# How does the Fano line of a Co adatom on Au(111) respond when one condition is changed?

## Question

I model the Kondo resonance of a single Co adatom on Au(111) in tunnelling spectra with a Fano profile. My reference line has its zero above the Fermi level, and $0<q<1$. I would like to predict what happens when I change one thing and hold the rest:

1. the tip is retracted by 1 Å;
2. the tip is moved sideways by 2 Å at constant height;
3. the coupling $V$ between the resonance and the metal grows by 10 per cent;
4. the energy of the resonant level rises by 1 meV;
5. the temperature rises from 5 K to 20 K.

Which way does the line respond each time, and by how much?

## Answer

### The model

Represent the Kondo resonance near the Fermi level by one effective level $\varphi$ at energy $E_\varphi$, coupled to one continuum $\psi_E$ of the metal. $V$ and $E_\varphi$ belong to this effective level, not to the bare 3d shell of Co. Energies are counted from the Fermi level of the sample. The continuum is energy-normalised, $\langle\psi_E|\psi_{E'}\rangle=\delta(E-E')$, and extends from $-D_1$ to $D_2$. All matrix elements are real, and $V=\langle\psi_E|H|\varphi\rangle$ is independent of energy.

Write the eigenstate at energy $E$ as $\Psi_E=a\varphi+\int b_{E'}\psi_{E'}\,dE'$. The Schrödinger equation gives

$$E_\varphi a+V\!\int b_{E'}\,dE'=Ea,\qquad Va+E'b_{E'}=Eb_{E'} .$$

The second equation is solved by

$$b_{E'}=\left[\mathrm P\frac{1}{E-E'}+z\,\delta(E-E')\right]Va ,$$

and the first then fixes $z$:

$$z=\frac{E-E_\varphi-F}{V^2},\qquad F=\mathrm P\!\int_{-D_1}^{D_2}\frac{V^2\,dE'}{E-E'}=V^2\ln\frac{D_1+E}{D_2-E}.$$

In the normalisation $\langle\Psi_{E'}|\Psi_E\rangle=\delta(E-E')$, the product of the two delta terms contributes $z^2$ and the product of the two principal values contributes $\pi^2$ (Poincaré–Bertrand theorem). Hence $a^2V^2(\pi^2+z^2)=1$. With the phase $\Delta$ defined by

$$\tan\Delta=-\frac{\pi}{z}=-\frac{\pi V^2}{E-E_\varphi-F},$$

this reads $a=\sin\Delta/(\pi V)$, up to an overall sign.

Now let $T$ transfer an electron from the tip state $i$, with amplitudes $t_a=\langle\varphi|T|i\rangle$ into the adatom level and $t_s=\langle\psi_E|T|i\rangle$ into the metal, both independent of energy. Define the level with its admixed continuum,

$$\Phi=\varphi+\mathrm P\!\int\frac{V\psi_{E'}}{E-E'}\,dE' .$$

Then $\langle\Psi_E|T|i\rangle=a\left(\langle\Phi|T|i\rangle+zVt_s\right)$. Squaring, and dividing by $t_s^2$, gives the conductance relative to its value far from resonance:

$$g=\frac{(q+\epsilon)^2}{1+\epsilon^2},\qquad q=\frac{\langle\Phi|T|i\rangle}{\pi V\,t_s},\qquad \epsilon=\frac{z}{\pi}=\frac{E-E_\varphi-F}{\Gamma/2},\qquad \Gamma=2\pi V^2 .$$

At zero temperature, with a tip of constant density of states, $g$ is read at $E=eU$. Here $e>0$, and $U$ is the voltage of the sample relative to the tip.

### Which parameter enters where

Take the logarithm in $F$ at the Fermi level and set $\lambda=\pi^{-1}\ln(D_1/D_2)$. With $r=t_a/t_s$,

$$q=\frac{r}{\pi V}+\lambda,\qquad F=\frac{\lambda\Gamma}{2},\qquad E_r=E_\varphi+\frac{\lambda\Gamma}{2},$$

where $E_r$ is the energy at which $\epsilon=0$. The first term of $q$ is direct tunnelling into the adatom level. The second is tunnelling into the metal followed by a virtual transition to that level.

The derivative

$$\frac{dg}{d\epsilon}=\frac{2(q+\epsilon)(1-q\epsilon)}{(1+\epsilon^2)^2}$$

vanishes at $\epsilon=-q$, where $g=0$, and at $\epsilon=1/q$, where $g=1+q^2$. For $q>0$ the zero and the maximum therefore lie at

$$E_0=E_r-\frac{q\Gamma}{2}=E_\varphi-Vr,\qquad E_{\max}=E_r+\frac{\Gamma}{2q}.$$

The band term $\lambda$ has cancelled from $E_0$. The zero responds to the level energy, the coupling and the ratio of tunnelling amplitudes, but not to the band edges.

For numbers I use these assumed parameters: $\Gamma=$ 12 meV, $E_\varphi=$ 5 meV, $r/(\pi V)=$ 0.45, $D_1=$ 6 eV and $D_2=$ 3 eV. They give $\lambda=$ 0.221 and $q=$ 0.671. The results below are those of the model. Changes 1 to 4 are evaluated at zero temperature.

### Reasoning first

**1. Tip retracted.** Suppose both amplitudes decay with height $h$ as $e^{-\kappa h}$. Their ratio $r$ is then unchanged, and so are $q$ and the whole relative profile. The absolute conductance falls by a common factor.

**2. Tip moved sideways.** The path to the adatom lengthens, so $t_a$ falls. I hold $t_s$ fixed. Then $r$ and $q$ fall, the maximum gets lower, and the zero moves up towards $E_\varphi$. The width stays put. In the limit $r\to0$ the line does not become a symmetric dip, because $q$ tends to $\lambda$ and not to zero.

**3. Stronger coupling.** Here two tendencies compete for the zero. The line broadens as $V^2$, which would carry the zero away from the centre, while $q$ falls, which would bring it closer. The formula $E_0=E_\varphi-Vr$ settles the matter: at fixed $r>0$ the zero moves down, in proportion to the change in $V$. The maximum moves up, since $E_r$ rises for $\lambda>0$, $\Gamma$ rises and $q$ falls.

**4. Higher level.** $\Gamma$ and $q$ do not contain $E_\varphi$, so the profile shifts rigidly upwards. At zero bias the effect is less obvious. The Fermi level lies below the zero of the profile, where $\epsilon<-q$ and $dg/d\epsilon<0$. Shifting the profile up moves its zero further from the Fermi level, so the zero-bias conductance rises.

**5. Higher temperature.** Hold $\Gamma$, $q$ and $E_r$ fixed, so that temperature acts through the Fermi functions alone. Write

$$g=1+\frac{q^2-1+2q\epsilon}{1+\epsilon^2}.$$

At $eU=E_r$ the thermal window is symmetric about $\epsilon=0$, and the odd term averages out. The remaining Lorentzian is largest at the centre, so a wider window lowers its average. Its coefficient $q^2-1$ is negative for $q<1$. The conductance at the centre therefore rises: the dip fills in.

### Then the calculation

**Change 1.** Take a rectangular barrier whose height above the Fermi level equals the work function of Au(111), $W=$ 5.33 eV (compiled value, Patra 2017). Then

$$\kappa=\frac{\sqrt{2m_eW}}{\hbar}$$

is 1.18 Å⁻¹. Retraction by $\delta h$ multiplies the conductance by $e^{-2\kappa\,\delta h}$, here 0.0939. The relative line shape is unchanged.

**Change 2.** Let $t_a\propto e^{-\kappa R}$, with $R$ the distance from the tip to the adatom, and assume $R=d=$ 6 Å when the tip is directly above. A sideways displacement $\rho$ multiplies $r$ by

$$\exp\!\left[-\kappa\left(\sqrt{d^2+\rho^2}-d\right)\right],$$

which is 0.681. The direct part of $q$ shrinks by this factor and $\lambda$ remains, so $q$ falls from 0.671 to 0.527.

**Change 3.** Let $V$ become $(1+s)V$. Then $\Gamma$ is multiplied by $(1+s)^2$, the direct part of $q$ is divided by $1+s$, and the distance $E_\varphi-E_0=Vr$ is multiplied by $1+s$. The zero moves down by 0.270 meV, and the maximum moves up by 2.86 meV.

**Change 4.** $E_0$, $E_r$ and $E_{\max}$ all rise by 1 meV. At zero bias $\epsilon=-2E_r/\Gamma$, and the relative conductance goes from 0.0696 to 0.121.

Changes 1 to 4 are drawn here as relative profiles $g(E)$ at zero temperature; the reference has $\Gamma=$ 12 meV, $E_\varphi=$ 5 meV and $r/(\pi V)=$ 0.45, and the band edges $D_1=$ 6 eV and $D_2=$ 3 eV are the same for all curves. Raising the level shifts the reference profile rigidly, whereas sideways motion and stronger coupling both lower the maximum and move it to higher energy. The zeros stay close together, and only stronger coupling moves the zero down.

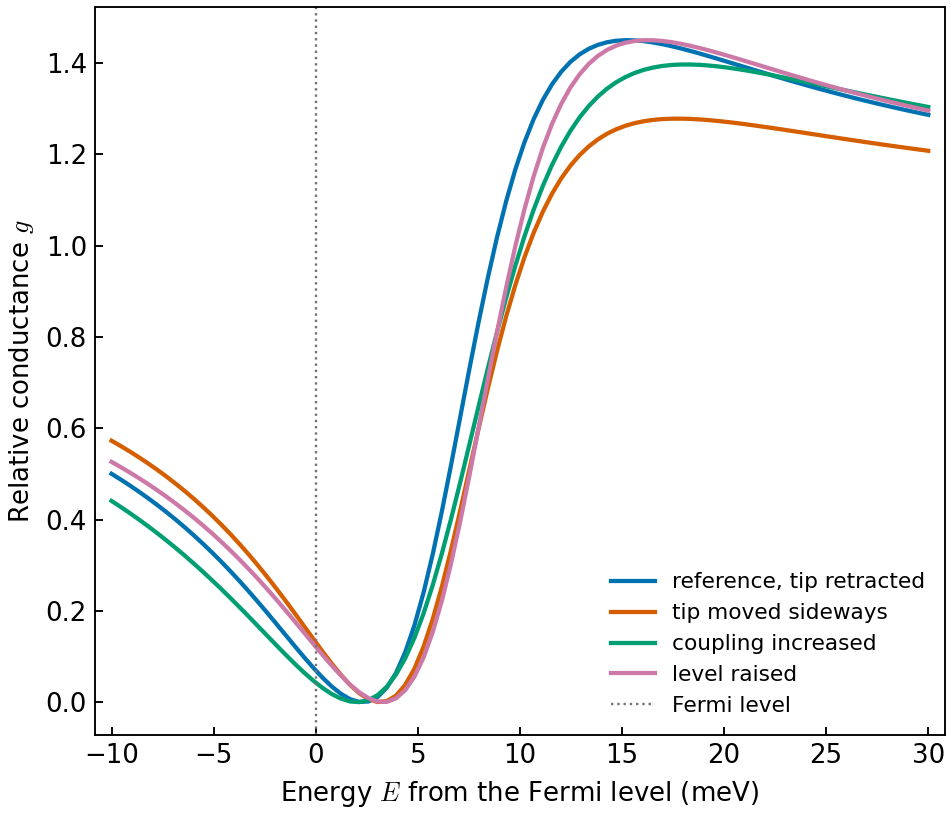

The first four changes side by side:

| Condition | $\Gamma$ (meV) | $q$ | $E_0$ (meV) | $E_{\max}$ (meV) | $g$ at maximum |
|---|---|---|---|---|---|
| reference, and tip retracted | 12.0 | 0.671 | 2.30 | 15.3 | 1.45 |
| tip moved sideways | 12.0 | 0.527 | 3.16 | 17.7 | 1.28 |
| coupling increased | 14.5 | 0.630 | 2.03 | 18.1 | 1.40 |
| level raised | 12.0 | 0.671 | 3.30 | 16.3 | 1.45 |

**Change 5.** With tip and sample at the same temperature $\Theta$, the current is proportional to $\int g(E)\,[f(E-eU)-f(E)]\,dE$, where $f$ is the Fermi function. Differentiation with respect to $U$ averages $g$ with the weight $-f'(E-eU)$. At $eU=E_r$ the average is

$$\bar g=1-(1-q^2)\,y\,\psi^{(1)}\!\left(\tfrac12+y\right),\qquad y=\frac{\Gamma}{4\pi k_B\Theta},$$

with $\psi^{(1)}$ the trigamma function. For $\Theta\to0$ the product $y\,\psi^{(1)}(\tfrac12+y)$ tends to 1 and $\bar g$ to $q^2$, here 0.450. At 5 K the formula gives $\bar g=$ 0.459, and at 20 K it gives 0.535.

### How to tell the changes apart

In this model each change leaves its own signature:

- **Retraction** changes the absolute conductance and leaves the relative profile alone.
- **Sideways motion** leaves $\Gamma$ alone, lowers the maximum and raises $E_0$.
- **Stronger coupling** raises $\Gamma$ and lowers $E_0$.
- **A higher level** moves $E_0$ and $E_{\max}$ by the same amount.
- **Heating** fills the dip at $eU=E_r$ while $\Gamma$ and $q$ stay fixed.

The sign of the shift of $E_0$ thus separates an increase of coupling from a sideways displacement, although both lower $q$.